Two equal charges are smeared into Gaussian clouds whose centres are a distance $R$ apart. How close may they come before the point-charge force $C/R^2$ is off by more than 1 %? Here $C=e^2/4\pi\varepsilon_0=14.40$ eV Å, and each cloud holds one unit of charge with the normalized density $g(r)\propto e^{-\gamma r^2}$.

**Step 1: move all the smearing into one cloud.** The energy is an average of $C/(\text{distance})$ over a point $\mathbf x$ in the first cloud and a point $\mathbf y$ in the second, each measured from its own centre. The distance depends only on $\mathbf R$ and the difference $\mathbf s=\mathbf x-\mathbf y$. Along each axis, $\mathbf x$ and $\mathbf y$ have variance $1/2\gamma$. Variances of independent quantities add, so $\mathbf s$ is again Gaussian, with variance $1/\gamma$ and density

$$G(s)=\left(\frac{\gamma}{2\pi}\right)^{3/2}e^{-\gamma s^2/2}.$$

The energy is therefore exactly that of a *point* charge at distance $R$ from the centre of a single cloud $G$. This cloud has the shape of $g$, stretched by $\sqrt2$.

**Step 2: apply Gauss's law.** A spherical cloud acts on a point charge only through the charge closer to the centre than the point itself. Hence

$$F=\frac{C}{R^2}\,(1-m),$$

where $m$ is the fraction of $G$ that lies beyond radius $R$. So $m$ is the relative error of the point-charge formula, which always gives too large a force. With $q=R\sqrt{\gamma/2}$, integrating over spherical shells gives

$$m=\frac{4}{\sqrt\pi}\int_q^\infty t^2e^{-t^2}\,dt=\operatorname{erfc}(q)+\frac{2}{\sqrt\pi}\,q\,e^{-q^2}.\qquad\blacksquare$$

**A corollary that needs only a ruler.** Let $a$ be the radius that holds 99 % of one original cloud $g$. The stretched cloud $G$ then has 99 % of its charge inside $\sqrt2\,a$. The error is 1 % at exactly

$$R_{1\%}=\sqrt2\,a .$$

This is less than $2a$, the distance at which two balls of radius $a$ would touch. The balls may interpenetrate considerably before the simple formula is wrong by 1 %.

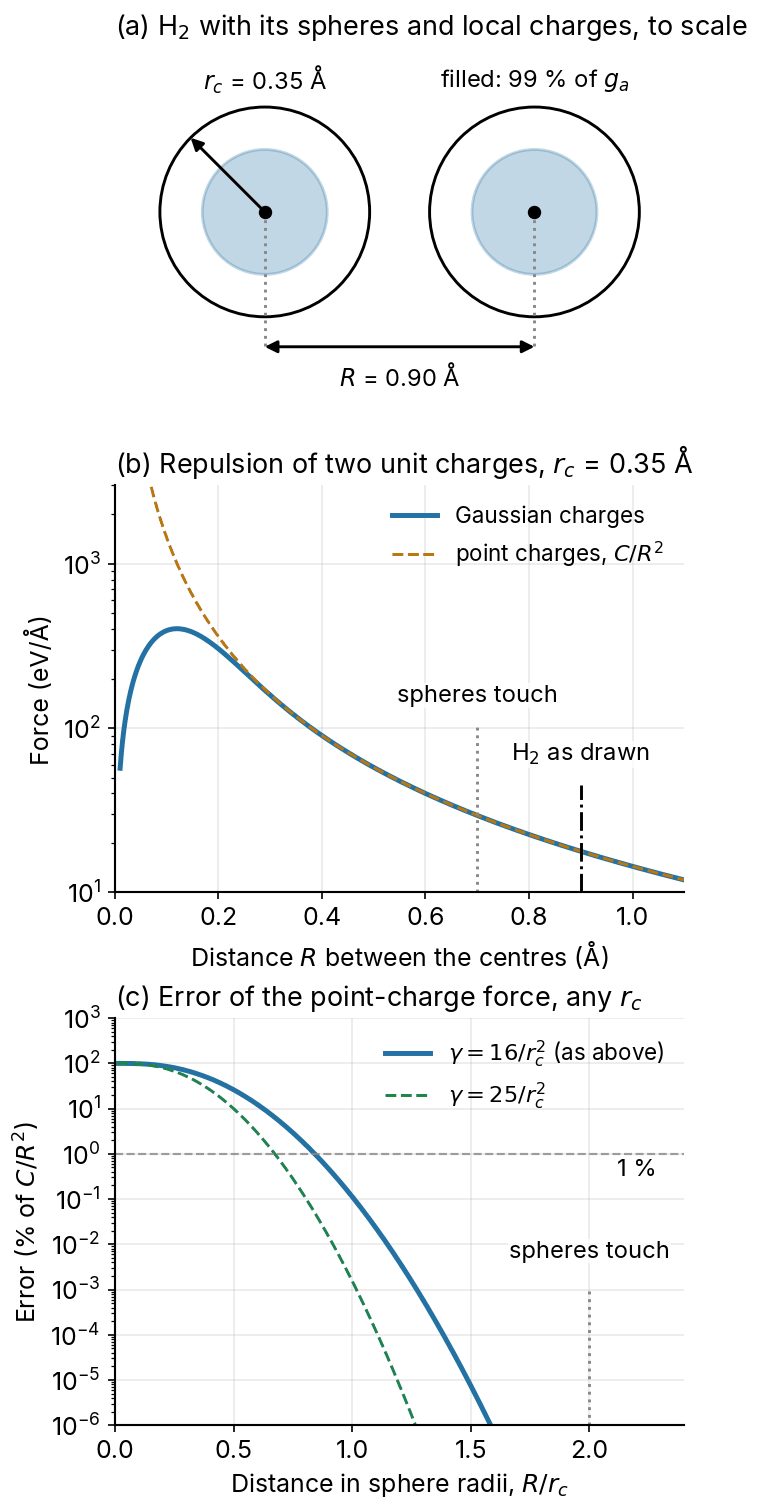

**Test 1: from the drawing to the crossing.** The figure applies this to H₂ in the projector augmented-wave (PAW) method. There, each atom has a sphere of radius $r_c$ and a localized Gaussian charge, with $\gamma=16/r_c^2$ in panel (a). The filled discs mark the 99 % radius $a$. Measured against the black circle, a disc has a radius of about $0.6\,r_c$, so the corollary predicts

$$R_{1\%}\approx1.41\times0.6\,r_c\approx0.85\,r_c .$$

Follow the solid blue curve in panel (c) down to the horizontal 1 % line, then drop to the axis. The crossing is where the ruler put it.

In panel (b), with $r_c=0.35$ Å, the same distance is about 0.30 Å. There the two curves already look like one. Going left from that point, you can watch them part, with the Gaussian force below the point-charge force, as the factor $1-m$ requires.

**Test 2: a tighter cloud.** The error depends on $R$ and $\gamma$ only through $q$, that is, through $R\sqrt\gamma$. Raising $\gamma$ from $16/r_c^2$ to $25/r_c^2$ must therefore shrink every distance by the factor $\sqrt{16/25}=4/5$, whatever error is chosen. Choose any height in panel (c), read the blue curve's distance there, and take four fifths of it. The dashed green curve should be waiting at that distance. The bottom edge of the panel is a good place to try, because the two curves are well separated there.

**Test 3: the price of greater accuracy.** At $R=r_c$ the blue case has $q=\sqrt8$, and the formula gives

$$m\approx0.00006+\frac{2}{\sqrt\pi}\sqrt8\,e^{-8}\approx0.0011,$$

or about 0.1 %. Compare this with the blue curve at 1.0 on the axis of panel (c). Moving from $0.85\,r_c$ to $r_c$ has cut the error roughly tenfold. The next tenfold cut costs even less distance, since $e^{-q^2}$ makes the curve steeper as it falls.

**The range.** Solving $m=0.01$ gives $q=2.38$, so for any equal pair of Gaussian charges

$$\frac{C}{R^2}\ \text{is good to 1 \% or better when}\quad R\ge\frac{3.37}{\sqrt\gamma}.$$

For the blue case this means $R\ge0.84\,r_c$. PAW asks for more than that anyway: its spheres must not overlap, so $R\ge2r_c$. At that limit $q^2=32$, and the error is about $10^{-13}$ of the force, far below the panel. For these Gaussians, every geometry the method allows lies in the point-charge range. That includes the molecule as drawn, stretched to 0.90 Å, and also H₂ at its natural bond length of 0.74 Å, where the spheres just clear each other.